\section*{Non-affine reduction of elastic moduli}

\subsection*{Statement}

\textbf{Relaxation formula.} Let a solid at zero temperature be in stable mechanical equilibrium, and let $\eta_a$ be parameters that measure a homogeneous strain. Its elastic moduli are
\begin{equation}
C_{ab}=C^{\mathrm{Born}}_{ab}-\frac1V\,\Xi_a\cdot H^{+}\,\Xi_b .
\label{eq:main}
\end{equation}
Here $C^{\mathrm{Born}}_{ab}$ is the modulus for purely affine motion, $\Xi_a$ is the field of forces on the particles per unit affine strain $\eta_a$, $H$ is the Hessian of the energy in the particle displacements, and $H^{+}$ is its inverse on the space orthogonal to the null space of $H$. For every strain the relaxed elastic energy is at most the affine one.

\textbf{Random spring network.} Let $N$ particles in three dimensions be joined by unstressed central-force springs of stiffness $k$ and length $R_0$, with mean coordination $z$. If the bonds are isotropic and uncorrelated in the sense of premise N3 below, and the number of zero modes per particle vanishes for large $N$, then
\begin{equation}
G=\frac{N}{30V}\,kR_0^2\,(z-6),\qquad
G_{\mathrm A}=\frac{N}{30V}\,kR_0^2\,z ,
\label{eq:G}
\end{equation}
where $G$ is the ensemble mean of the relaxed shear modulus and $G_{\mathrm A}$ that of the affine one.

\subsection*{Premises and conventions}

The solid fills a periodic cell of reference volume $V$. Particle $i$ sits at $(1+\varepsilon)\mathbf R_i+\mathbf u_i$, where $\varepsilon=\sum_a\eta_a\varepsilon^{a}$ is a symmetric strain and $\mathbf u_i$ is the non-affine displacement. All $\mathbf u_i$ together form the vector $u$ with $3N$ components.

For the relaxation formula:
\begin{itemize}
\item[R1.] The energy $E(u,\eta)$ is twice continuously differentiable and does not change when all particles are translated together.
\item[R2.] The state $u=0$, $\eta=0$ is an equilibrium, and $H$ is positive on all displacements orthogonal to uniform translations.
\end{itemize}
With all derivatives taken at $u=0$, $\eta=0$, define
\begin{equation}
VC^{\mathrm{Born}}_{ab}=\frac{\partial^2E}{\partial\eta_a\partial\eta_b},\qquad
\Xi_a=-\frac{\partial^2E}{\partial u\,\partial\eta_a},\qquad
H=\frac{\partial^2E}{\partial u\,\partial u}.
\label{eq:defs}
\end{equation}
The modulus $C_{ab}$ is $1/V$ times the second derivative, at $\eta=0$, of the energy minimised over $u$.

For the network:
\begin{itemize}
\item[N1.] There are $M=Nz/2$ springs, each with energy $\tfrac12k(\ell-R_0)^2$ and each at its rest length $R_0$ in the reference state. The energy is kept to second order in $u$ and strain.
\item[N2.] The ensemble of networks is statistically isotropic, so the mean shear modulus is the same for all shear directions.
\item[N3.] For two different bonds, the angle between them is statistically independent of the matrix element $P_{bb'}$ defined in \eqref{eq:P}, and their relative direction is uniformly distributed.
\item[N4.] The mean number $f$ of independent zero modes, translations included, satisfies $f/N\to0$ for large $N$.
\end{itemize}

\subsection*{Proof of the relaxation formula}

By R1 the energy is unchanged under $\mathbf u_i\to\mathbf u_i+\mathbf t$ at every strain. Differentiating this invariance with respect to $\mathbf t$ and $\eta_a$ shows that the forces in $\Xi_a$ sum to zero. Thus $\Xi_a$ is orthogonal to the uniform translations, which by R2 are the null space of $H$.

Fix the translations by requiring $\sum_i\mathbf u_i=0$. On this space $H$ is invertible, so the implicit function theorem gives, for small $\eta$, a differentiable solution $u(\eta)$ of
\begin{equation}
\frac{\partial E}{\partial u}\bigl(u(\eta),\eta\bigr)=0,\qquad u(0)=0 .
\label{eq:balance}
\end{equation}
The Hessian stays positive on this space for small $\eta$ by continuity, so the solution is a local minimum. Differentiating \eqref{eq:balance} at $\eta=0$ gives
\begin{equation}
H\,\frac{\partial u}{\partial\eta_b}-\Xi_b=0
\quad\Longrightarrow\quad
\frac{\partial u}{\partial\eta_b}=H^{+}\Xi_b .
\label{eq:response}
\end{equation}

Let $E_{\min}(\eta)=E(u(\eta),\eta)$. In its first derivative the term containing $\partial u/\partial\eta_a$ is multiplied by $\partial E/\partial u=0$, so
\begin{equation}
\frac{\partial E_{\min}}{\partial\eta_a}=\frac{\partial E}{\partial\eta_a}\bigl(u(\eta),\eta\bigr).
\end{equation}
A second differentiation, with \eqref{eq:defs} and \eqref{eq:response}, yields
\begin{equation}
\frac{\partial^2E_{\min}}{\partial\eta_a\partial\eta_b}
=VC^{\mathrm{Born}}_{ab}-\Xi_a\cdot H^{+}\Xi_b .
\end{equation}
Division by $V$ gives \eqref{eq:main}.

For a strain $\eta$ put $w=\sum_a\eta_a\Xi_a$. Then
\begin{equation}
\sum_{ab}\eta_aC_{ab}\eta_b
=\sum_{ab}\eta_aC^{\mathrm{Born}}_{ab}\eta_b-\frac1V\,w\cdot H^{+}w ,
\end{equation}
and the last term is not positive because $H^{+}$ has no negative eigenvalue. Hence relaxation lowers the quadratic form or leaves it unchanged, and so it does for each diagonal modulus $C_{aa}$. An off-diagonal correction has no fixed sign, since it reverses when $\eta_b$ is replaced by $-\eta_b$.

\subsection*{Proof for the network}

\textbf{Step 1: the energy as a sum of squares.} Choose perpendicular unit vectors $\mathbf l$, $\mathbf m$ and the shear $\varepsilon=\tfrac12\gamma(\mathbf l\mathbf m^{T}+\mathbf m\mathbf l^{T})$. A spring $b$ with unit vector $\mathbf n_b$ from particle $i$ to particle $j$ is extended, to first order, by
\begin{equation}
x_b=\gamma a_b+\mathbf n_b\cdot(\mathbf u_j-\mathbf u_i),\qquad
a_b=R_0(\mathbf n_b\cdot\mathbf l)(\mathbf n_b\cdot\mathbf m).
\end{equation}
Let $A$ be the $M\times3N$ matrix that maps $u$ to the extensions $\mathbf n_b\cdot(\mathbf u_j-\mathbf u_i)$. The springs carry no tension at rest, so second-order changes of length enter the energy in third order or higher, and by N1
\begin{equation}
E=\tfrac12k\,|\gamma a+Au|^2 .
\label{eq:squares}
\end{equation}
Comparison with \eqref{eq:defs} gives
\begin{equation}
VG_{\mathrm A}=k\,a\cdot a,\qquad \Xi=-kA^{T}a,\qquad H=kA^{T}A .
\label{eq:ingredients}
\end{equation}
The null space of $H$ equals that of $A$, because $u\cdot Hu=k|Au|^2$. The vector $A^{T}a$ is orthogonal to this null space. The quadratic energy therefore has a minimum even if there are zero modes besides the translations, and its value is again given by \eqref{eq:main}.

\textbf{Step 2: a projector.} Inserting \eqref{eq:ingredients} in \eqref{eq:main} gives
\begin{equation}
VG=k\,a\cdot Pa,\qquad P=1-A(A^{T}A)^{+}A^{T}.
\label{eq:P}
\end{equation}
The matrix $A(A^{T}A)^{+}A^{T}$ projects orthogonally on the range of $A$. So $P$ projects on the null space of $A^{T}$, that is, on the sets of spring tensions that balance on every particle. The trace of a projector is the dimension of its range, and the rank of $A$ is $3N-f$, so
\begin{equation}
\operatorname{Tr}P=M-3N+f .
\label{eq:trace}
\end{equation}

\textbf{Step 3: average over shear directions.} Averaging over all orientations of the frame $(\mathbf l,\mathbf m)$ at fixed bonds is the same as fixing the frame along $x,y$ and rotating each pair of bonds rigidly. Let $\mathbf n\cdot\mathbf n'=c$ and write $\mathbf n'=c\,\mathbf n+\sqrt{1-c^2}\,\mathbf e$, with the unit vector $\mathbf e$ perpendicular to $\mathbf n$. Rotation about $\mathbf n$ gives $\langle e_x\rangle=\langle e_y\rangle=0$ and $\langle e_xe_y\rangle=-\tfrac12n_xn_y$. Therefore
\begin{equation}
\langle n'_xn'_y\rangle=\Bigl(c^2-\frac{1-c^2}{2}\Bigr)n_xn_y
=P_2(c)\,n_xn_y,\qquad P_2(c)=\frac{3c^2-1}{2}.
\end{equation}
It remains to average over $\mathbf n$ on the unit sphere:
\begin{equation}
\langle n_x^2n_y^2\rangle
=\frac1{4\pi}\int_0^{\pi}\sin^5\theta\,d\theta\int_0^{2\pi}\cos^2\phi\,\sin^2\phi\,d\phi
=\frac1{4\pi}\cdot\frac{16}{15}\cdot\frac{\pi}{4}=\frac{1}{15}.
\end{equation}
Hence $\langle a_ba_{b'}\rangle=\frac{1}{15}R_0^2P_2(\mathbf n_b\cdot\mathbf n_{b'})$. With \eqref{eq:P} and \eqref{eq:trace}, the direction-averaged modulus of any single network is
\begin{equation}
\bar G=\frac{kR_0^2}{15V}\bigl[M-3N+f+S\bigr],\qquad
S=\sum_{b\ne b'}P_{bb'}\,P_2(\mathbf n_b\cdot\mathbf n_{b'}).
\label{eq:S}
\end{equation}
The diagonal terms supplied the trace, since $P_2(1)=1$.

\textbf{Step 4: uncorrelated bonds.} By N3 the ensemble mean of each term of $S$ factorises, and the angular factor is
\begin{equation}
\langle P_2\rangle=\frac12\int_{-1}^{1}P_2(c)\,dc=0 .
\end{equation}
So $\langle S\rangle=0$. By N2 the mean of $\bar G$ is the mean modulus for any one shear direction. Using $M=Nz/2$ and N4 for large $N$,
\begin{equation}
G=\frac{kR_0^2}{15V}\Bigl(\frac{Nz}{2}-3N\Bigr)=\frac{N}{30V}\,kR_0^2\,(z-6).
\end{equation}
The affine modulus follows from $VG_{\mathrm A}=k\,a\cdot a$, whose average is $\frac{1}{15}kR_0^2M$. This proves \eqref{eq:G}. Each of the $3N$ degrees of freedom thus removes as much stiffness as one spring contributes affinely.

The trace \eqref{eq:trace} cannot be negative, so $f\ge3N-M=N(6-z)/2$. Premise N4 therefore requires $z\ge6$, and \eqref{eq:G} applies in that range.

\subsection*{Coordination alone is not enough: the fcc lattice}

The perfect fcc lattice with nearest-neighbour springs has $z=12$ but violates N3. Take a periodic cell spanned by $L\ge2$ times each primitive vector, so that $N=L^3$ and $M=6N$. The bonds at a site come in pairs $\pm\mathbf n$, and the force on the site is proportional to $\sum\mathbf n\,(\mathbf n\cdot\mathbf l)(\mathbf n\cdot\mathbf m)$, which is odd in $\mathbf n$. Hence $\Xi=0$, $Pa=a$, and the modulus $G_0$ of the lattice equals its affine value.

The lattice has $f=3$. By translation symmetry its zero modes are spanned by waves $\mathbf w\,e^{i\mathbf q\cdot\mathbf R}$, and such a wave leaves a bond vector $\mathbf d$ unextended if $\mathbf d\cdot\mathbf w=0$ or $e^{i\mathbf q\cdot\mathbf d}=1$. The bond vectors are, up to sign, the primitive vectors $\mathbf d_1,\mathbf d_2,\mathbf d_3$ and their differences. If the wave is not uniform, some primitive vector, say $\mathbf d_1$, has a phase factor different from 1. For $i=2,3$ at least one of $\mathbf d_i$ and $\mathbf d_i-\mathbf d_1$ then also has a phase factor different from 1. So $\mathbf w$ is orthogonal to $\mathbf d_1,\mathbf d_2,\mathbf d_3$ and vanishes.

Equation \eqref{eq:S} with $\bar G=\frac{1}{15}kR_0^2M/V$ now gives $S=3N-3$: the correlation term does not vanish per particle, and it restores the whole affine modulus.

Dilution creates non-affine motion. Remove one spring $b$. The balanced tensions that remain are those vectors in the range of $P$ whose component $b$ is zero. With $e_b$ the unit vector of spring $b$, they are the vectors in that range orthogonal to $Pe_b$, whose squared length is $P_{bb}$. The new projector is $P-Pe_be_b^{T}P/P_{bb}$, and since $Pa=a$ the new modulus $G^{(b)}$ obeys
\begin{equation}
VG^{(b)}=k\Bigl(a\cdot a-\frac{a_b^2}{P_{bb}}\Bigr).
\end{equation}
All bonds are equivalent by symmetry, so $P_{bb}=\operatorname{Tr}P/M=(N+1)/(2N)$.

If each spring is kept independently with probability $p$, the mean modulus is a polynomial in $p$. The configurations with no or one spring missing determine its slope at $p=1$:
\begin{equation}
\frac{d\langle G\rangle}{dp}\Big|_{p=1}=\sum_b\bigl(G_0-G^{(b)}\bigr)
=\frac{2N}{N+1}\,G_0\;\longrightarrow\;2G_0\qquad(N\to\infty).
\end{equation}
The affine modulus $pG_0$ has the slope $G_0$. Relaxation thus doubles the initial loss of stiffness in the large-$N$ limit.

\subsection*{Numerical illustration: a diluted network of fcc coordination}

Consider a model network that shares with fcc the coordination number 12 before dilution, but not the lattice directions. Springs are removed at random and a fraction $p=$ 0.75 is kept. Premises N1 to N4 are imposed on the diluted network. Its mean coordination is $z=12p=$ 9.0. Since \eqref{eq:G} is linear in $z$, averaging over the number of surviving springs amounts to inserting this mean.

The assumed model parameters are a spring stiffness $k=$ 20 N/m, a spring length $R_0=$ 0.25 nm and a number density $N/V=$ 80 nm$^{-3}$. Equation \eqref{eq:G} gives
\begin{equation}
G_{\mathrm A}=30.0\ \mathrm{GPa},\qquad
G=10.0\ \mathrm{GPa},\qquad
\frac{G}{G_{\mathrm A}}=\frac{z-6}{z}=0.333.
\end{equation}
The non-affine displacements remove 20.0 GPa from the affine shear modulus of this model.

The kept fraction $p$ is varied from 1/2 to 1 in the plot of both moduli, with $k=$ 20 N/m, $R_0=$ 0.25 nm and $N/V=$ 80 nm$^{-3}$ held fixed. The two lines stay 20.0 GPa apart, so the relaxed modulus vanishes at $p=1/2$, where $z=6$, while the affine one remains finite.

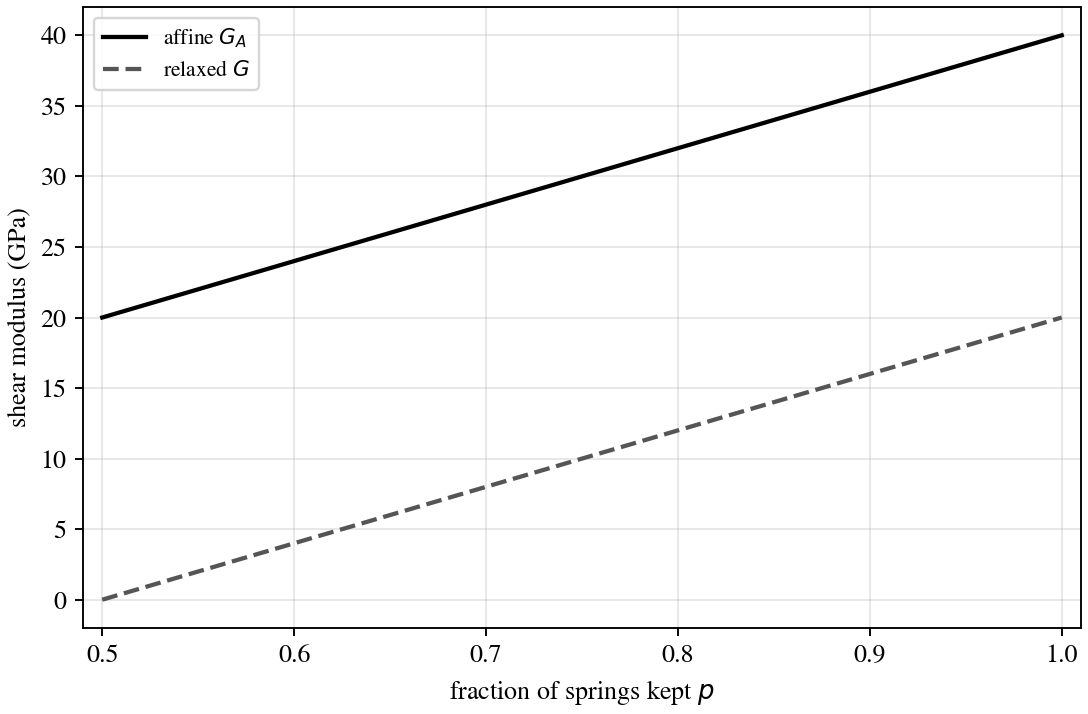

